## How do the BCS numbers come out of Tr ln?

I am modelling boron-doped diamond with $T_c$ = 4 K. What is the smallest model in which I can follow the coherent-state path integral to the gap equation, the Ginzburg–Landau expansion and the specific-heat jump?

## Answer

One degenerate level suffices; integrating its formulas over the level energy gives the BCS numbers. Set $\hbar=k_B=1$ and fix the chemical potential.

**The determinant.** Take $M$ pairs of time-reversed states, with energies $\xi_k$ measured from the chemical potential and attraction $g>0$:

$$H=\sum_{k\sigma}\xi_k n_{k\sigma}-gB^\dagger B,\qquad B=\sum_k c_{-k\downarrow}c_{k\uparrow}.$$

Decoupling $B^\dagger B$ with a complex field $\Delta(\tau)$ and integrating out the Grassmann fields leaves the action

$$S=\int_0^{1/T}\!d\tau\,\frac{|\Delta|^2}{g}-\sum_k\operatorname{Tr}\ln\begin{pmatrix}\partial_\tau+\xi_k&-\Delta\\-\Delta^*&\partial_\tau-\xi_k\end{pmatrix}.$$

Assume a static saddle point. At frequency $\omega_n=(2n+1)\pi T$ the determinant is $-(\omega_n^2+E_k^2)$, with $E_k^2=\xi_k^2+|\Delta|^2$. The product formula for cosh gives the free energy relative to $\Delta=0$:

$$F=\frac{|\Delta|^2}{g}-T\sum_{k,n}\ln\left(1+\frac{|\Delta|^2}{\omega_n^2+\xi_k^2}\right)=\frac{|\Delta|^2}{g}-2T\sum_k\ln\frac{\cosh(E_k/2T)}{\cosh(\xi_k/2T)}.$$

Stationarity at $\Delta\ne0$ requires

$$\frac1g=\sum_k\frac{\tanh(E_k/2T)}{2E_k}.\tag1$$

Near $T_c$, $F\simeq a(T-T_c)|\Delta|^2+b|\Delta|^4$. With $x_k=\xi_k/2T_c$,

$$a=\sum_k\frac{\operatorname{sech}^2x_k}{4T_c^2},\qquad b=\sum_k\frac{\tanh x_k-x_k\operatorname{sech}^2x_k}{64T_c^3x_k^3}.$$

Below $T_c$ the minimum is $-a^2(T-T_c)^2/4b$, so the heat capacity jumps by $\delta C=T_ca^2/2b$. Its free-fermion value at $T_c$ is $C_n=\sum_k2x_k^2\operatorname{sech}^2x_k$.

**One level.** Put all $\xi_k=\varepsilon>0$ and $g=G/M$ with $G>2\varepsilon$. Then $S\propto M$, and we take $M\to\infty$. Write $x=\varepsilon/2T_c$. Equation (1) gives $\tanh x=2\varepsilon/G$ at $T_c$ and $E=G/2$ at $T=0$. The zero-temperature gap parameter is therefore $\Delta_0=\varepsilon/\sinh x$, and

$$\frac{\Delta_0}{T_c}=\frac{2x}{\sinh x},\qquad\frac{\delta C}{C_n}=\frac{2x}{\sinh2x-2x}.$$

As a check, $B^\dagger$ raises a pseudospin $M/2$, so $(B^\dagger)^N|0\rangle$ is an eigenstate with energy $2\varepsilon N-gN(M-N+1)$. Minimising over $N$ at large $M$ gives $-M(G-2\varepsilon)^2/4G$, which equals the saddle value of $F$ at $T=0$.

**The continuum.** Replace $\sum_k$ by $N_0\int_{-\omega_D}^{\omega_D}d\xi$, with constant density of states $N_0$ per spin, and take weak coupling, $\omega_D/T_c\to\infty$. At $T=0$ and at $T_c$, equation (1) becomes

$$\frac1{gN_0}=\ln\frac{2\omega_D}{\Delta_0}=\ln\frac{2e^\gamma\omega_D}{\pi T_c},$$

where $\gamma$ is Euler's constant. Hence $\Delta_0=\pi e^{-\gamma}T_c$.

The integrals give $a=N_0/T_c$ and $C_n=2\pi^2N_0T_c/3$. Expanding the frequency sum in $F$ gives

$$b=\frac{N_0T_c}{2}\sum_n\int\frac{d\xi}{(\omega_n^2+\xi^2)^2}=\frac{\pi N_0T_c}{4}\sum_n\frac1{|\omega_n|^3}=\frac{7\zeta(3)N_0}{16\pi^2T_c^2}.$$

Thus

$$F\simeq N_0\left[\left(\frac T{T_c}-1\right)|\Delta|^2+\frac{7\zeta(3)}{16\pi^2T_c^2}|\Delta|^4\right],\qquad\frac{\delta C}{C_n}=\frac{12}{7\zeta(3)}.$$

**Model numbers at your $T_c$.** For the level, assume $x$ = 1, so $\varepsilon$ = 0.689 meV. For the continuum, assume a cutoff equal to diamond's Debye temperature, 2250 K (compiled value, Råsander 2015).

| | One level | Continuum |
|---|---|---|
| Coupling | $G$ = 1.81 meV | $gN_0$ = 0.155 |
| $\Delta_0$ (meV) | 0.587 | 0.608 |
| $\Delta_0/T_c$ | 1.702 | 1.764 |
| $\delta C/C_n$ | 1.23 | 1.43 |

The single level's ratios depend on its position. Choosing $x$ = 0.879 reproduces the continuum gap ratio but gives $\delta C/C_n$ = 1.66. Since $2x/\sinh x$ is monotonic, no single level reproduces both BCS ratios.

The plot below shows the single level's two ratios against its position $x$, with $G$ adjusted to keep $T_c$ fixed and the continuum values drawn as horizontal lines. Both ratios fall as $x$ grows, the jump much faster than the gap ratio. At $x$ = 0.879, where the gap ratio crosses its BCS value, the jump is still too large; it comes down to 1.43 only at a higher $x$, where the gap ratio is already too small.

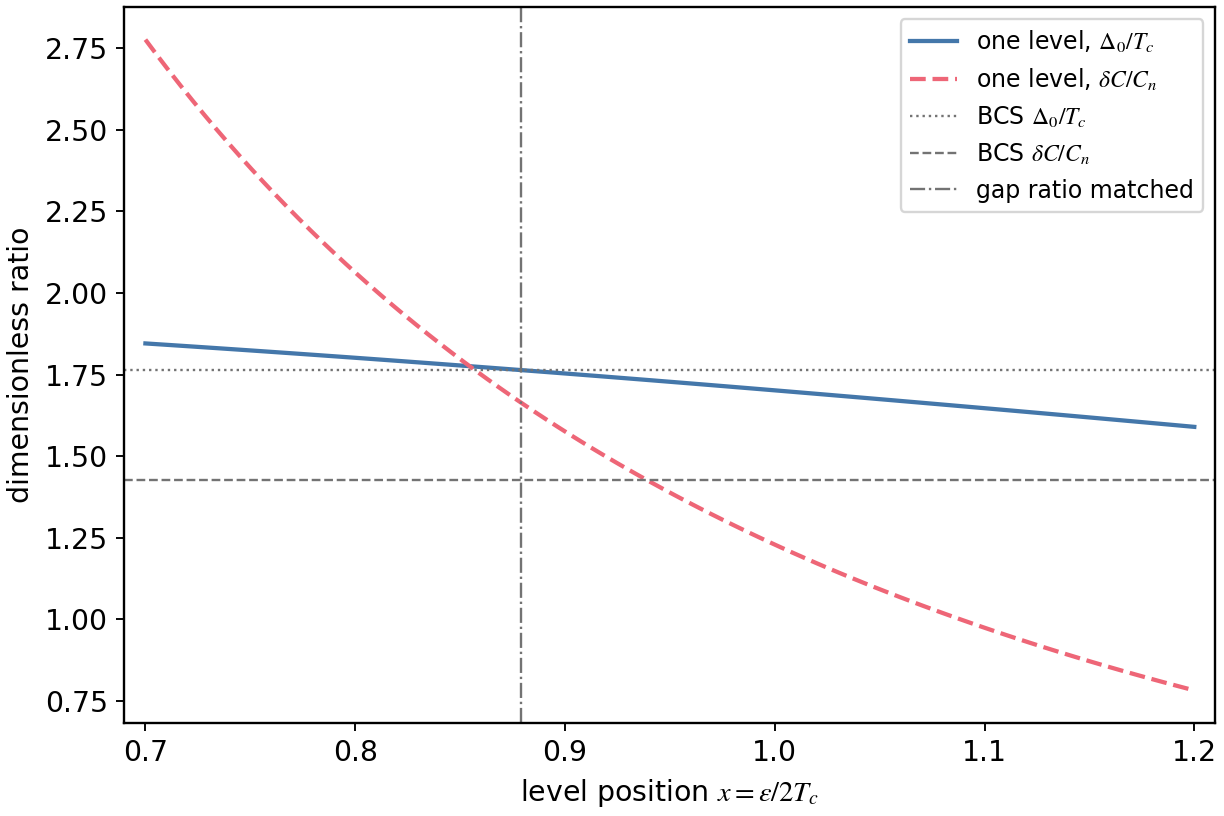

